Appendix A. Cancellation of the Hartree and exchange terms for one electron

A.1 Premises and definitions

Hartree atomic units, ħ = mₑ = e = 4πε₀ = 1, are used until Section A.8 restores dimensions. The electrons are nonrelativistic, move in three dimensions and repel each other through the kernel 1/|r − r′|. They feel a real, local, spin-independent external potential v(r), and there is no magnetic field. Every potential is the potential energy of an electron, so a repulsive potential is positive. The symbol r denotes the position vector, and in spherical problems the distance from the centre. Integrals without limits extend over all space.

The Hamiltonian of N electrons is

H = T + W + Σᵢ v(rᵢ),   T = −½ Σᵢ ∇ᵢ²,   W = Σ_(i<j) 1/|rᵢ − rⱼ|.   (A1)

A density n(r), summed over spin, is called admissible if n ≥ 0, ∫ n d³r = N and ∫ |∇√n|² d³r is finite. For such a density the constrained search defines

F[n] = min_(Ψ→n) ⟨Ψ|T + W|Ψ⟩,   T_s[n] = min_(Φ→n) ⟨Φ|T|Φ⟩.   (A2)

The first search runs over normalised antisymmetric wave functions Ψ with density n, and the second over Slater determinants Φ with that density. A minimising determinant is written Φ[n]. The Hartree potential and the Hartree energy are

v_H(r) = ∫ n(r′)/|r − r′| d³r′,   U[n] = ½ ∫ n(r) v_H(r) d³r.   (A3)

The exchange and correlation energies are defined by

E_x[n] = ⟨Φ[n]|W|Φ[n]⟩ − U[n],   E_c[n] = F[n] − T_s[n] − U[n] − E_x[n],   (A4)

and their sum is E_xc. By the variational principle, the ground-state energy E is the minimum over admissible densities of

E_v[n] = T_s[n] + ∫ v n d³r + U[n] + E_xc[n].   (A5)

From here on N = 1. The potential v is taken to have a normalisable ground state whose spatial part is positive and, apart from isolated points, twice differentiable.

A.2 The kinetic energy

A one-electron state is a spinor with components ψ_σ(r), where σ = ↑, ↓. It is also a Slater determinant of order one, so the two searches in (A2) run over the same set of states. The density and its gradient are

n = Σ_σ |ψ_σ|²,   ∇n = 2 Re Σ_σ ψ_σ* ∇ψ_σ.

The modulus of a real part does not exceed the modulus of the complex quantity. Together with the Cauchy–Schwarz inequality for the sum over σ, this gives

|∇n|² ≤ 4 (Σ_σ |ψ_σ|²)(Σ_σ |∇ψ_σ|²) = 4n Σ_σ |∇ψ_σ|².   (A6)

After an integration by parts the kinetic energy reads ⟨T⟩ = ½ Σ_σ ∫ |∇ψ_σ|² d³r. Dividing (A6) by 8n and integrating over the region where n > 0 therefore yields

⟨T⟩ ≥ T_W[n],   T_W[n] = ∫ |∇n|²/(8n) d³r = ½ ∫ |∇√n|² d³r.   (A7)

T_W is the von Weizsäcker functional. Its two forms agree because ∇√n = ∇n/(2√n), and the integrand is taken as zero where n vanishes.

Now choose ψ_σ = √n χ_σ, with χ a constant spinor of unit norm. This state is normalised, has the density n, and has the kinetic energy ½ ∫ |∇√n|² d³r. The lower bound (A7) is thus attained, and

T_s[n] = T_W[n]   (A8)

for every admissible one-electron density.

A.3 The exchange and correlation energies

The Hartree energy of an admissible density is finite. To see this, apply the Cauchy–Schwarz inequality to (A3), and then Hardy's inequality, ∫ |f(r′)|²/|r − r′|² d³r′ ≤ 4 ∫ |∇f|² d³r′, with f = √n:

v_H(r)² ≤ (∫ n d³r′)(∫ n(r′)/|r − r′|² d³r′) ≤ 8 T_W[n].

Since the integrand of U is nonnegative and does not vanish identically, it follows that 0 < U[n] ≤ √(2T_W[n]).

For N = 1 the sum over pairs in (A1) is empty, so W is the zero operator. The first definition in (A4) then gives

E_x[n] = −U[n].   (A9)

The same result follows from the orbital form of exchange. For a determinant of orthonormal spin orbitals φᵢ, the Slater–Condon rules give

E_x = −½ Σᵢⱼ ∫∫ ρᵢⱼ(r) ρᵢⱼ*(r′)/|r − r′| d³r d³r′,   ρᵢⱼ(r) = Σ_σ φᵢ*(r, σ) φⱼ(r, σ).

With one occupied orbital the double sum consists of the term i = j = 1, in which ρ₁₁ = n. That term is the Hartree integral with the opposite sign, whatever the spin state of the electron.

Because W = 0, the two searches in (A2) minimise the same operator over the same set. Hence F[n] = T_s[n], and the second definition in (A4), together with (A9), gives

E_c[n] = 0,   E_xc[n] = −U[n].   (A10)

The Hartree energy of one electron is therefore a self-interaction, and exchange removes all of it. The energy functional (A5) reduces to

E_v[n] = T_W[n] + ∫ v n d³r.   (A11)

The cancellation can also be stated through the exchange–correlation hole h, defined by writing the pair density as n(r)[n(r′) + h(r, r′)]. One electron forms no pair, so the pair density vanishes and h(r, r′) = −n(r′) wherever n(r) > 0. The hole integrates to −1 and is independent of the reference point r.

A.4 The potentials and the Kohn–Sham equation

Equations (A8)–(A10) hold for all admissible one-electron densities, so they may be differentiated within that set. Let n be positive, and let δn be a smooth variation with ∫ δn d³r = 0, confined to a bounded region in which n is twice differentiable. The symmetry of the Coulomb kernel makes the two cross terms in U equal, so that

U[n + δn] = U[n] + ∫ v_H δn d³r + U[δn].

The last term is of second order in δn. By (A10), the first-order change of E_xc is −∫ v_H δn d³r. The exchange–correlation potential is defined by δE_xc = ∫ v_xc δn d³r. A constant added to v_xc leaves this integral unchanged when δn integrates to zero, and therefore

v_xc(r) = −v_H(r) + C.   (A12)

To fix C, extend the searches (A2) to statistical mixtures of the empty system, with weight 1 − q, and one-electron states, with total weight q, where 0 < q ≤ 1. The density is n = q n₁, with n₁ normalised to one. The inequality (A6) remains valid when the sum over σ is enlarged to a weighted sum over the members of the mixture. The least kinetic energy is then q T_W[n₁], which equals T_W[n] because T_W is homogeneous of degree one. No member of the mixture contains a pair of electrons, so again

E_xc[n] = −U[n] = −q² U[n₁].

A change δq at fixed n₁ changes E_xc by −2q U[n₁] δq. The potential (A12), integrated against δn = n₁ δq, gives (−2q U[n₁] + C) δq. The two agree when C = 0. We adopt the convention that v_xc at N = 1 is the limit as q approaches 1 from below. The same argument applied to (A9) and (A10) separately gives

v_x = −v_H,   v_c = 0,   v_xc = −v_H.   (A13)

The Kohn–Sham potential is consequently v_s = v + v_H + v_xc = v.

The orbital equation follows from (A11). With δ√n = δn/(2√n) and an integration by parts,

δT_W = ∫ ∇√n · ∇(δ√n) d³r = −∫ [∇²√n/(2√n)] δn d³r.

Making (A11) stationary, with a Lagrange multiplier ε for the normalisation, and multiplying by φ = √n gives

−½ ∇²φ + v φ = ε φ.   (A14)

The Kohn–Sham equation is thus the Schrödinger equation of the electron. Multiplying (A14) by φ and integrating shows that ε = T_W + ∫ v n d³r.

A positive normalisable solution of (A14) is the ground state. Indeed, write a trial function as fφ, with f smooth and vanishing outside a bounded region. An integration by parts and (A14) give

⟨fφ|H − ε|fφ⟩ = ½ ∫ φ² |∇f|² d³r ≥ 0,

and the inequality extends to the limits of such trial functions. Hence ε = E: the occupied Kohn–Sham eigenvalue equals the total ground-state energy.

A.5 The long-range form for a spherical density

For a spherical density, Newton's shell theorem states that the charge inside the radius r acts as if it were at the centre. Each shell outside r contributes its charge divided by its own radius. Thus

v_H(r) = Q(r)/r + P(r),   (A15)

Q(r) = ∫₀^r 4πs² n(s) ds,   P(r) = ∫_r^∞ 4πs n(s) ds.

Using the normalisation Q(∞) = 1, subtract (A15) from 1/r:

1/r − v_H(r) = ∫_r^∞ 4πs² n(s) (1/r − 1/s) ds.

The factor in parentheses lies between 0 and 1/r, so

0 ≤ 1 − r v_H(r) ≤ 1 − Q(r).

The right-hand side tends to zero as r grows. With (A13), every admissible spherical one-electron density that is positive and twice differentiable apart from isolated points therefore has

v_xc(r) ≥ −1/r,   r v_xc(r) → −1 as r → ∞.   (A16)

The coefficient of the −1/r tail is the charge of the hole found in Section A.3, and it does not depend on the external potential.

A.6 The hydrogenic 1s state

Take v = −Z/r with Z > 0, and φ = (Z³/π)^(1/2) exp(−Zr). The radial Laplacian, ∇²φ = φ″ + 2φ′/r, gives −½ ∇²φ = (−Z²/2 + Z/r) φ. This positive function therefore solves (A14) and is the ground state, with

n(r) = (Z³/π) exp(−2Zr),   E = −Z²/2.

Since |∇n| = 2Zn, equation (A7) gives T_s = Z²/2. Integration by parts gives the two terms of (A15):

Q(r) = 1 − (1 + 2Zr + 2Z²r²) exp(−2Zr),

P(r) = Z(1 + 2Zr) exp(−2Zr).

In the sum Q/r + P the terms proportional to Z²r cancel, leaving

v_H(r) = [1 − (1 + Zr) exp(−2Zr)]/r = −v_xc(r).   (A17)

At the nucleus v_xc = −Z. At other radii v_xc + 1/r = (Z + 1/r) exp(−2Zr), which is positive and decays exponentially, in agreement with (A16).

Insert (A17) into (A3) and use ∫₀^∞ r^k exp(−br) dr = k!/b^(k+1):

U = 2Z³ ∫₀^∞ [r exp(−2Zr) − r exp(−4Zr) − Zr² exp(−4Zr)] dr

  = 2Z (1/4 − 1/16 − 1/32) = 5Z/16.   (A18)

Thus E_x = −5Z/16. The external energy is −Z P(0) = −Z², and the four terms of (A5) add up to Z²/2 − Z² + 5Z/16 − 5Z/16 = −Z²/2, which is the eigenvalue.

A.7 The parabolic dot

Take v = ½ ω²r² with ω > 0, and φ = (ω/π)^(3/4) exp(−ωr²/2). Here −½ ∇²φ = (3ω/2 − ω²r²/2) φ. This positive function solves (A14) and is the ground state, with

n(r) = (ω/π)^(3/2) exp(−ωr²),   E = 3ω/2.   (A19)

The mean square radius is ⟨r²⟩ = 3/(2ω), and |∇n| = 2ωr n. Equation (A7) then gives T_s = ½ ω²⟨r²⟩, which is also the external energy:

T_s = ∫ v n d³r = 3ω/4.   (A20)

Introduce the scaled radius x = r√ω, so that 4πr² n dr = (4/√π) x² exp(−x²) dx. With the error function erf x = (2/√π) ∫₀^x exp(−t²) dt, the terms of (A15) are

Q = erf x − (2/√π) x exp(−x²),   P = 2√(ω/π) exp(−x²).

The second term of Q/r cancels P, and so

v_H(r) = erf(r√ω)/r = −v_xc(r).   (A21)

At the centre v_xc = −2√(ω/π). Its relative deviation from −1/r is 1 − erf x, which tends to zero as (A16) requires.

The Hartree energy is

U = 2√(ω/π) ∫₀^∞ x exp(−x²) erf x dx.

Integrate by parts, with −½ exp(−x²) as the antiderivative of x exp(−x²). The boundary terms vanish at both ends, and the integral becomes (1/√π) ∫₀^∞ exp(−2x²) dx = 1/(2√2). Therefore

U = √(ω/(2π)),   E_x = −√(ω/(2π)).   (A22)

Fourier transformation gives the same value. The transform of the density is exp(−k²/(4ω)) and that of the kernel is 4π/k², so Parseval's theorem yields U = (1/π) ∫₀^∞ exp(−k²/(2ω)) dk = √(ω/(2π)).

Two consequences measure the size of the terms that cancel. First, (A20) and (A22) give

U/T_s = 4/[3√(2πω)],   (A23)

so the self-interaction exceeds the kinetic energy when ω < 8/(9π). Second, the expansion erf x = (2/√π)(x − x³/3 + …) gives, for the density (A19),

v + v_H = 2√(ω/π) + ½ [ω² − 4ω^(3/2)/(3√π)] r² + O(r⁴).   (A24)

The bracket is negative when ω < 16/(9π). In that range v + v_H has a local maximum at the centre of the dot. Adding v_xc restores the parabola, with its minimum at the centre, for every ω.

A.8 Numerical illustration

Consider a model semiconductor dot holding one electron in an isotropic parabolic band, embedded in an unbounded uniform dielectric. The assumed parameters are an effective mass m* = 0.2 mₑ, a relative permittivity κ = 12 and a confinement quantum ħΩ = 10 meV. The results below belong to this model.

The kinetic operator is −ħ²∇²/(2m*), the confining potential is ½ m*Ω²r², and the Coulomb kernel is e²/(4πε₀κ|r − r′|). They take the forms used above when lengths and energies are measured in the units

a* = κ (mₑ/m*) a₀ = 3.18 nm,   E* = (m*/mₑ) E_h/κ² = 37.8 meV,

where a₀ is the Bohr radius and E_h the Hartree energy. The dimensionless frequency is ω = ħΩ/E* = 0.265. The scaled radius is x = r/ℓ, with the oscillator length ℓ = a*/√ω = 6.17 nm.

By (A20), the kinetic and external energies are each 7.50 meV. By (A22),

U = E* √(ω/(2π)) = e²/[4πε₀κℓ√(2π)] = 7.76 meV.

The exchange energy is −7.76 meV and the correlation energy is zero. The total is E = ε = 3ħΩ/2 = 15.00 meV. Without the exchange term, the functional (A5) at the same density would give 22.76 meV, which is 51.7 percent above E.

The potentials follow from (A21). They are listed in meV, with the Coulomb tail −e²/(4πε₀κr) in the last column.

x | r (nm) | v | v + v_H | v_xc | tail
0 | 0 | 0 | 21.94 | −21.94 | −∞
1/2 | 3.09 | 1.25 | 21.49 | −20.24 | −38.88
1 | 6.17 | 5.00 | 21.38 | −16.38 | −19.44
2 | 12.35 | 20.00 | 29.67 | −9.67 | −9.72
3 | 18.52 | 45.00 | 51.48 | −6.48 | −6.48

The relative deviation of v_xc from the tail is 0.0047 at x = 2 and 2.2 × 10⁻⁵ at x = 3. The frequency of this dot lies below both thresholds of Section A.7, 8/(9π) = 0.283 and 16/(9π) = 0.566. Accordingly the self-interaction exceeds the kinetic energy, with U/T_s = 1.03, and v + v_H is lower at x = 1/2 and x = 1 than at the centre. At every radius, adding v_xc to v + v_H returns the confining potential v, whose lowest level is the total energy of 15.00 meV.

A nearly flat floor, with a shallow maximum of 21.94 meV at the centre, replaces the bottom of the parabola in v + v_H and lies entirely above the level E. The figure shows this sum together with v and v_xc as functions of r, for m* = 0.2 mₑ, κ = 12 and ħΩ = 10 meV. The depth of v_xc equals the gap between the two upper curves at every radius, so the Kohn–Sham potential v_s coincides with v.

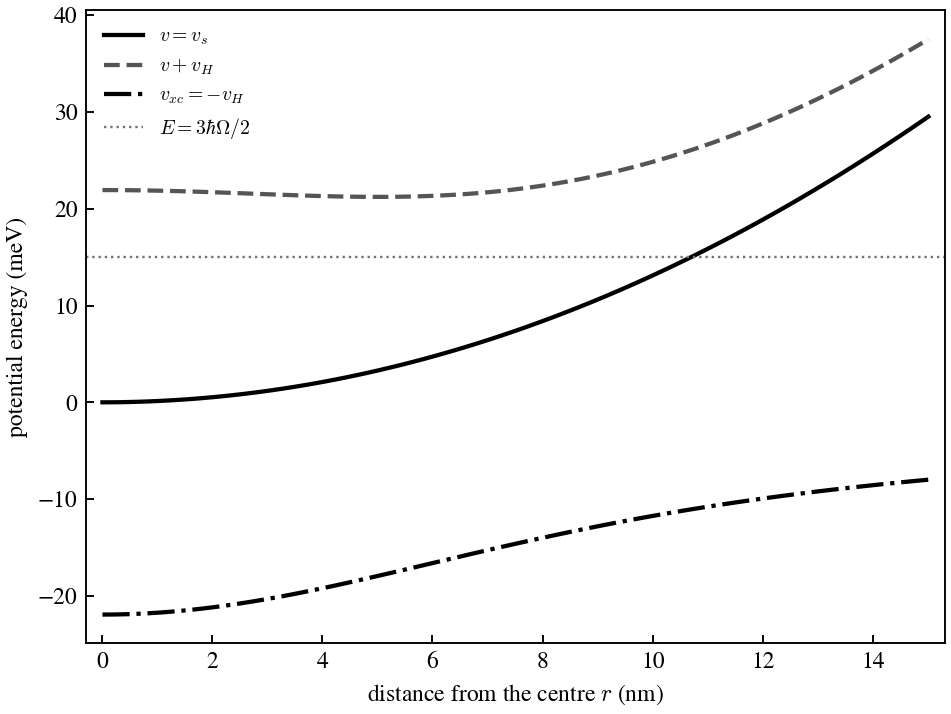

